# Preston-rate gain from longitudinal ultrasonic vibration

**Student:** A silicon wafer slides over a polishing pad, and we shake it back and forth along the sliding direction. The vibration has zero mean velocity. Why doesn't it drop out of the removal rate?

**Lecturer:** Because Preston's law contains the speed, which is the magnitude of the velocity. For one point on the wafer I write it as

$$\frac{dh}{dt}=k\,p\,|w(t)| ,$$

where $h$ is the removed thickness, $p$ the contact pressure, $k$ the Preston coefficient and $w$ the velocity of the wafer point relative to the pad. The premises are:

1. The law holds at each instant, with the same $k$ for both sliding directions and with or without vibration.
2. The pressure $p$ is constant in time and is the same with or without vibration.
3. The steady part of the relative velocity has constant magnitude $V>0$ and constant direction.
4. The vibration is sinusoidal and parallel to that direction. Its amplitude $a$ is the zero-to-peak relative displacement at the contact, and its angular frequency is $\omega=2\pi f$.

**Student:** Then write down $w$.

**Lecturer:** All motion is along one line, so a signed number suffices. With a suitable origin of time the relative position is $\xi(t)=Vt-a\sin\omega t$. Differentiating gives

$$w(t)=V-u\cos\omega t,\qquad u=a\omega .$$

So $u$ is the velocity amplitude of the vibration. A different starting phase would shift the origin of time, and an average over a full period does not change under such a shift.

## Where the gain comes from

**Student:** The mean of $w$ is still $V$. Where does extra removal enter?

**Lecturer:** Split the speed into two parts. For any real $w$,

$$|w|=w+2\max(-w,0).$$

If $w\ge 0$, the last term is zero and both sides equal $w$. If $w<0$, the right side is $w-2w=-w$, which is $|w|$. Now average over one period, marking the average by angle brackets:

$$\langle |w|\rangle = V+2B,\qquad B=\langle \max(-w,0)\rangle .$$

Here $B$ is the backward path length per unit time. The gain therefore requires backward sliding. Each backward stretch counts twice, since the wafer covers it once in reverse and must cover it again going forward to keep the same net advance.

**Student:** So a weak vibration gives nothing at all, even though the speed fluctuates?

**Lecturer:** Under these premises, yes. The smallest value of $w$ is $V-u$. If $u\le V$, then $w$ is never negative, $B=0$, and

$$\langle|w|\rangle=V\qquad (u\le V).$$

The faster half of the cycle removes more, the slower half removes less, and the two changes cancel because the law is linear in speed.

## The case with reversal

**Student:** Now take $u>V$. How long does the wafer move backward?

**Lecturer:** Use the phase $\theta=\omega t$. The velocity is negative when $\cos\theta>V/u$. In the interval $-\pi<\theta\le\pi$ this means $|\theta|<\theta_c$, with

$$\theta_c=\arccos\frac{V}{u},\qquad 0<\theta_c<\frac{\pi}{2}.$$

The backward fraction of the period is $2\theta_c/(2\pi)=\theta_c/\pi$. In that window $-w=u\cos\theta-V$, an even function of $\theta$, so

$$B=\frac{1}{2\pi}\int_{-\theta_c}^{\theta_c}(u\cos\theta-V)\,d\theta
=\frac1\pi\left(u\sin\theta_c-V\theta_c\right).$$

Since $\theta_c$ lies in the first quadrant, its sine is positive:

$$u\sin\theta_c=u\sqrt{1-\frac{V^2}{u^2}}=\sqrt{u^2-V^2}.$$

Hence

$$B=\frac1\pi\left[\sqrt{u^2-V^2}-V\arccos\frac Vu\right].$$

**Student:** And the mean speed follows by adding $V$?

**Lecturer:** By adding $V$ to twice $B$. With $\arccos x=\pi/2-\arcsin x$,

$$\langle|w|\rangle
=V+\frac2\pi\sqrt{u^2-V^2}-\frac{2V}{\pi}\left(\frac\pi2-\arcsin\frac Vu\right).$$

The two terms $V$ and $-V$ cancel, which leaves

$$\boxed{\langle|w|\rangle=\frac2\pi\left[V\arcsin\frac Vu+\sqrt{u^2-V^2}\right]\qquad(u>V).}$$

Because $k$ and $p$ are constant, they come out of the time average. The mean removal rate is $kp\langle|w|\rangle$, and without vibration it is $kpV$. Their ratio is the gain $G$. With $s=u/V$,

$$G=\begin{cases}1, & s\le1,\\[4pt]
\dfrac2\pi\left[\arcsin\dfrac1s+\sqrt{s^2-1}\right], & s>1.\end{cases}$$

## Testing the result

**Student:** Two formulas meet at $s=1$. Is there a jump?

**Lecturer:** No. At $s=1$ the lower line gives $(2/\pi)(\pi/2)=1$. The slope also matches. For $s>1$,

$$\frac{dG}{ds}=\frac2\pi\left[-\frac{1}{s\sqrt{s^2-1}}+\frac{s}{\sqrt{s^2-1}}\right]
=\frac2\pi\,\frac{\sqrt{s^2-1}}{s}.$$

This tends to zero as $s\to1$ from above, and it is positive for every $s>1$. The gain leaves the value 1 smoothly and then rises steadily.

**Student:** How quickly does it rise just past the threshold?

**Lecturer:** Put $s=1+\varepsilon$ with small positive $\varepsilon$. To leading order the slope is $(2/\pi)\sqrt{2\varepsilon}$. Integrating from zero to $\varepsilon$ gives

$$G-1\simeq\frac{4\sqrt2}{3\pi}\,\varepsilon^{3/2}.$$

The power is greater than one because two quantities grow together: the duration of the reversal, as $\varepsilon^{1/2}$, and the peak backward speed, as $\varepsilon$.

**Student:** I would have taken the root-mean-square speed. The cross term averages to zero, and $\langle\cos^2\theta\rangle=1/2$, so it is $\sqrt{V^2+u^2/2}$. Why not use that?

**Lecturer:** Preston's law asks for $\langle|w|\rangle$, and the Cauchy–Schwarz inequality gives

$$\langle|w|\rangle\le\sqrt{\langle w^2\rangle}=\sqrt{V^2+\frac{u^2}{2}} .$$

Equality requires $|w|$ to be constant through the period, which fails for $u>0$. The root-mean-square speed therefore overstates the rate. It even predicts a gain for $0<u\le V$, where the mean speed is exactly $V$.

The gain $G$ from the mean speed is set against the root-mean-square estimate $\sqrt{1+s^2/2}$ in the figure, both as functions of $s=u/V$. Up to $s=1$ the true gain stays at 1, while the estimate has already climbed to 1.22 there. Beyond the threshold both curves rise, and the estimate remains the higher one.

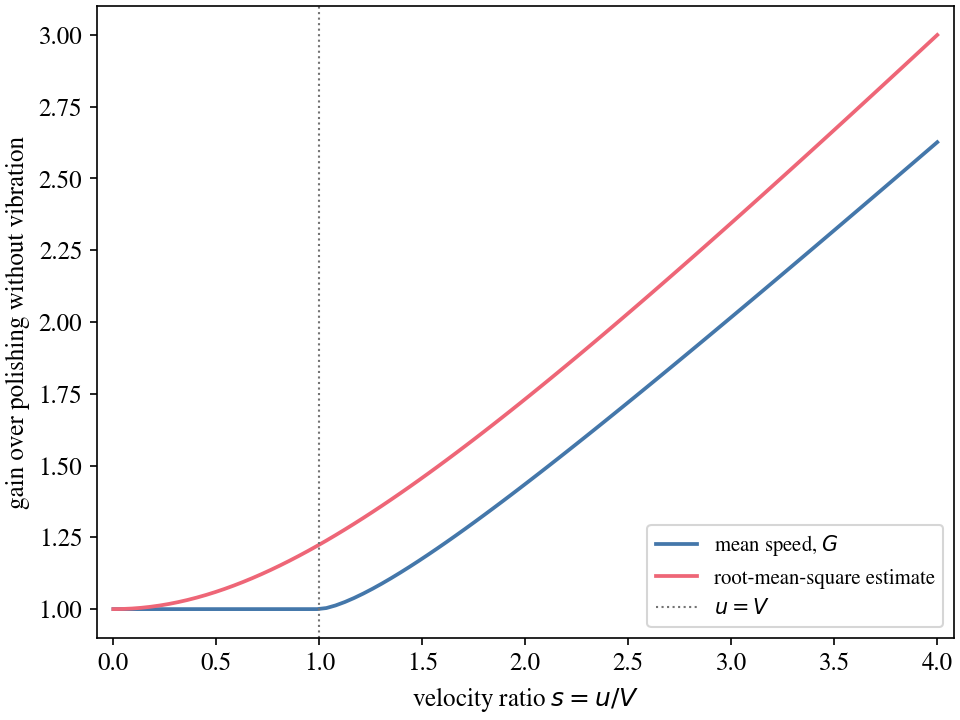

**Student:** Suppose I keep the vibration and increase $V$. Do I lose removal, since there is less reversal?

**Lecturer:** You lose gain, but not removal rate. At fixed $u>V$,

$$\frac{\partial\langle|w|\rangle}{\partial V}
=\frac2\pi\left[\arcsin\frac Vu+\frac{V}{\sqrt{u^2-V^2}}-\frac{V}{\sqrt{u^2-V^2}}\right]
=\frac2\pi\arcsin\frac Vu>0 .$$

The rate rises with $V$. The ratio $s=u/V$ falls, however, and $G$ increases with $s$, so the gain falls and reaches 1 at $V=u$.

**Student:** And if $V$ goes to zero, the gain becomes infinite?

**Lecturer:** The ratio diverges because its denominator $kpV$ vanishes. The removal rate itself stays finite: the boxed formula tends to $\langle|w|\rangle=2u/\pi$, the mean speed of the vibration alone.

## A polish that stops mid-cycle

**Student:** You averaged over complete periods. What if the polish ends partway through one?

**Lecturer:** Let the polishing time be $t=NT+r$, with period $T=1/f$, whole number $N$ and $0\le r<T$. The $N$ complete periods contribute exactly $kp\langle|w|\rangle NT$. In the remainder the speed lies between 0 and $V+u$, and so does its mean $\langle|w|\rangle$. The true path in the remainder and the estimate $\langle|w|\rangle r$ therefore both lie between 0 and $(V+u)T$. It follows that

$$\left|h(t)-kp\langle|w|\rangle t\right|\le kp\,(V+u)\,T .$$

The bound does not grow with $t$, so its share of the removed thickness falls as $1/t$.

## Silicon wafer with ultrasonic vibration

**Student:** Let us put in numbers: a silicon wafer at 0.5 m/s, vibrated at 20 kHz with an amplitude of 10 µm.

**Lecturer:** First find the velocity amplitude:

$$u=2\pi f a .$$

It is 1.26 m/s. This exceeds $V$, with $s=$ 2.51, so the formula with reversal applies. At this frequency and steady speed, the threshold amplitude $V/\omega$ is 3.98 µm.

**Student:** How much of the cycle runs backward?

**Lecturer:** The fraction $\theta_c/\pi$ is 37.0 percent. We can follow the path through one period:

| Path in one period | Length (µm) |
|---|---|
| Backward, $BT$ | 9.11 |
| Forward, $(V+B)T$ | 34.1 |
| Net advance, $VT$ | 25 |
| Total, $\langle\lvert w\rvert\rangle T$ | 43.2 |

The boxed formula gives a mean speed of 0.864 m/s. Dividing by $V$ gives

$$G=\frac{\langle|w|\rangle}{V},$$

which is 1.73. The root-mean-square estimate would have given 2.04.

**Student:** What does that mean for the removed silicon?

**Lecturer:** That needs a baseline. Take an assumed removal rate of 2 nm/s without vibration and an assumed polishing time of 60 s. The model then removes 120 nm without vibration. With vibration the mean rate is 3.46 nm/s, and the removed thickness is 207 nm. An incomplete last cycle can change this thickness by at most 3.51 × 10⁻⁴ nm, from the bound above.

The two thicknesses depend on the assumed baseline. The gain of 1.73 does not: $k$ and $p$ cancel in it, and it follows from the steady speed, the frequency and the amplitude under the four premises.